Dear Clara,

In Cahn's model, one Zn reading at the middle of an Al-rich lamella, together with the front velocity, the lamella thickness, the Zn content of the alloy and an assumed Zn content at the lamella edges, fixes the diffusion product of the moving grain boundary and the fraction of excess Zn that the boundary has removed. Here is the argument as a problem with numbers for a model Al-Zn specimen.

## Problem

An Al-Zn solid solution with $c_0$ = 25 at% Zn is aged at constant temperature. A grain boundary sweeps through it and leaves alternating lamellae of Al-rich α and Zn-rich β. Two colonies in the specimen have these data:

| Quantity | Colony A | Colony B |
|---|---|---|
| front velocity $v$ | 5 nm/s | 4 nm/s |
| thickness $\lambda$ of one α lamella | 100 nm | 150 nm |
| Zn at the middle of the α lamella, $c_m$ | 7 ± 0.5 at% | to be predicted |

Two parameters are assumed: the α lamella has $c_e$ = 3 at% Zn at its edges, where it meets β, and β has $c_\beta$ = 100 at% Zn. Both colonies share these values and the same boundary properties.

Find

1. the dimensionless parameter $C$ and the boundary diffusion product for colony A;
2. the Zn profile and the fraction $Q$ of excess Zn removed from α in colony A;
3. the thickness $w$ of a β lamella in colony A;
4. the effect of the uncertainty of $c_m$ on these results;
5. the mid-lamella Zn content and $Q$ for colony B.

## Solution

### Premises and conventions

The concentration $c$ is the atomic fraction of Zn, and all regions have the same number $n$ of atoms per volume. The coordinate $y$ runs along the front, across one α lamella, from $-\lambda/2$ to $\lambda/2$. Thus $\lambda$ is the thickness of the α lamella alone, and the period of the structure is $\lambda+w$.

The front is flat and moves along its normal at constant $v$. It is a slab of thickness $\delta$ in which Zn and Al exchange places with the constant diffusion coefficient $D_b$, without a net flow of atoms along the slab. Diffusion in the grains on either side is left out. The Zn fraction in the slab is $c_b(y)=s\,c(y)$, where $c(y)$ is the fraction in the α just formed behind it and $s$ is a constant segregation ratio. Nothing varies along the third direction.

### Balance in the moving boundary

Move with the front and consider a piece of the slab of width $dy$ and unit depth. Per unit time,

- the parent grain brings in $n v c_0\,dy$ Zn atoms;
- the new α carries away $n v c(y)\,dy$;
- the flux along the slab, $J=-n\,\delta D_b\,dc_b/dy=-n\,s\delta D_b\,dc/dy$ per unit depth, carries away a further $(dJ/dy)\,dy$.

In the steady state the content of the piece is constant, so

$$s\delta D_b\,\frac{d^2c}{dy^2}+v\,(c_0-c)=0. \tag{1}$$

Both terms have the unit of velocity, since $s\delta D_b$ is in m³/s and the second derivative in 1/m².

Let $u=c_0-c$ be the depletion and define

$$C=\frac{v\lambda^2}{s\delta D_b}. \tag{2}$$

Equation (1) becomes $d^2u/dy^2=(C/\lambda^2)\,u$. Its general solution is a sum of $\cosh(\sqrt C\,y/\lambda)$ and $\sinh(\sqrt C\,y/\lambda)$. The two edges have the same concentration $c_e$, which removes the odd term and sets the amplitude of the even one:

$$c_0-c(y)=(c_0-c_e)\,\frac{\cosh(\sqrt C\,y/\lambda)}{\cosh(\sqrt C/2)}. \tag{3}$$

This is Cahn's profile. The depletion is smallest at $y=0$, the point farthest from the two β lamellae.

### Fraction of excess solute removed

The excess is measured from $c_e$. With $\bar c$ the mean of $c(y)$ over the α lamella, the removed fraction is

$$Q=\frac{c_0-\bar c}{c_0-c_e}=\frac1\lambda\int_{-\lambda/2}^{\lambda/2}\frac{\cosh(\sqrt C\,y/\lambda)}{\cosh(\sqrt C/2)}\,dy=\frac{2}{\sqrt C}\tanh\frac{\sqrt C}{2}. \tag{4}$$

The flux gives the same answer. By (3), the Zn leaving through both edges per unit time and depth is

$$2J(\lambda/2)=2n\,s\delta D_b\,(c_0-c_e)\frac{\sqrt C}{\lambda}\tanh\frac{\sqrt C}{2}=n\,v\lambda\,(c_0-c_e)\,Q,$$

where the last step uses (2).

For $C\to0$, $Q$ tends to 1, with $1-Q\approx C/12$. For $C\to\infty$, $Q\approx2/\sqrt C$. In between, $Q$ falls steadily: with $z=\sqrt C/2$,

$$\frac{d}{dz}\frac{\tanh z}{z}=\frac{z-\sinh z\cosh z}{z^2\cosh^2z}<0,$$

because $\sinh z\cosh z=\tfrac12\sinh2z>z$ for $z>0$.

### 1. The parameter $C$ and the diffusion product

At $y=0$, equation (3) reads $c_0-c_m=(c_0-c_e)/\cosh(\sqrt C/2)$. Solved for $C$, this is

$$C=4\left[\operatorname{arcosh}\frac{c_0-c_e}{c_0-c_m}\right]^2. \tag{5}$$

The two differences are 22.0 at% and 18.0 at%. Their ratio is 1.222, and (5) gives $C$ = 1.72. I carry unrounded values from step to step.

Equation (2) then yields

$s\delta D_b=v\lambda^2/C$ = (5 nm/s) × (100 nm)² / 1.72 = 2.91 × 10⁻²³ m³/s.

The profile depends on $s$, $\delta$ and $D_b$ through their product, so this reading does not separate them.

Take care to insert the α thickness here. Since (5) fixes $C$ without any length, putting the full period in place of $\lambda$ would raise the inferred product by the factor $(1+w/\lambda)^2$, which is 1.58 with the $w$ found in part 3.

Turnbull's estimate $v\approx\delta D_b/\lambda^2$, inserted in (2), gives $C\approx1/s$. This is of order unity when $s$ is. At $C=1$, equation (4) gives $Q=2\tanh(1/2)$ = 0.924. Colony A has a larger $C$ and therefore a smaller $Q$.

### 2. Profile and removed fraction

With $\sqrt C/2$ = 0.655, equation (4) gives $Q$ = 0.878. The mean Zn content of the α lamella is

$\bar c=c_0-Q(c_0-c_e)$ = 25 at% − 0.878 × 22.0 at% = 5.69 at%.

Equation (3) gives the profile, which is symmetric about $y=0$:

| $y/\lambda$ | $y$ (nm) | $c$ (at% Zn) |
|---|---|---|
| 0 | 0 | 7.00 |
| 1/8 | 12.5 | 6.76 |
| 1/4 | 25.0 | 6.03 |
| 3/8 | 37.5 | 4.78 |
| 1/2 | 50.0 | 3.00 |

The first row returns the reading and the last the assumed edge value. The three rows between them are predictions, so a reading at $y=\lambda/4$ would test the shape of the profile.

### 3. Thickness of the β lamella

Each β lamella receives Zn from half an α lamella on either side, which amounts to the loss of one whole α lamella. Conservation of Zn over one period requires

$$w\,(c_\beta-c_0)=\lambda\,(c_0-\bar c)=\lambda\,Q\,(c_0-c_e). \tag{6}$$

Hence

$w$ = 100 nm × 0.878 × 22.0 at% / 75.0 at% = 25.8 nm,

and the period is $\lambda+w$ = 126 nm.

Had α been drained to $c_e$ throughout, (6) with $Q=1$ would give 29.3 nm. Incomplete removal thins β by the factor $Q$ at fixed $\lambda$.

Equation (6) rests on conservation of Zn and does not use the profile (3). A measured ratio $w/\lambda$ therefore supplies a second value of $Q$, to be compared with the one from the mid-lamella reading.

### 4. Uncertainty of the reading

By (5), $C$ rises with $c_m$, and by the derivative above $Q$ falls with $C$. The ends of the reading interval therefore bound the results, with all other data held fixed:

| $c_m$ (at% Zn) | $C$ | $s\delta D_b$ (m³/s) | $Q$ |
|---|---|---|---|
| 6.5 | 1.47 | 3.41 × 10⁻²³ | 0.893 |
| 7.5 | 1.97 | 2.53 × 10⁻²³ | 0.863 |

The relative spread of $Q$ is less than a fifth of that of $C$. For this specimen, your reading fixes the removed fraction more tightly than it fixes the diffusion product.

### 5. Prediction for colony B

The product $s\delta D_b$ is common to both colonies, so (2) gives

$$C_B=C_A\,\frac{v_B}{v_A}\left(\frac{\lambda_B}{\lambda_A}\right)^2.$$

The velocity ratio is 0.80 and the squared thickness ratio is 2.25, hence $C_B$ = 3.09. The front of B is slower, but its thicker lamella outweighs this and raises $C$.

Equations (3) and (4) then predict

- mid-lamella Zn content: 25 at% − 22.0 at% / cosh(0.879) = 9.41 at%;
- removed fraction: $Q_B$ = 0.803.

Carrying the two ends of the reading interval of A through the same steps gives 8.69 to 10.1 at% for the middle of B. If the true value in B lies outside this interval, the stated data and the premises cannot all hold: for instance, the two boundaries may differ in $s\delta D_b$, or the edges may differ in $c_e$.

The Zn content $c$ from (3) is plotted across one α lamella of each colony, against $y/\lambda$, with $c_0$ = 25 at% and $c_e$ = 3 at% in both and with $C_A$ = 1.72 and $C_B$ = 3.09. The two profiles meet at the edges, and between them B retains more Zn than A, with the largest difference at the middle.

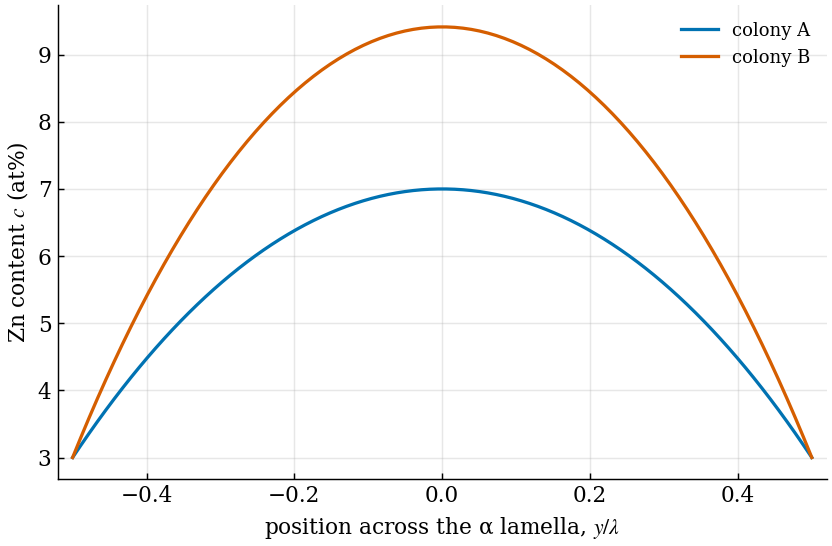

Yours,
Martin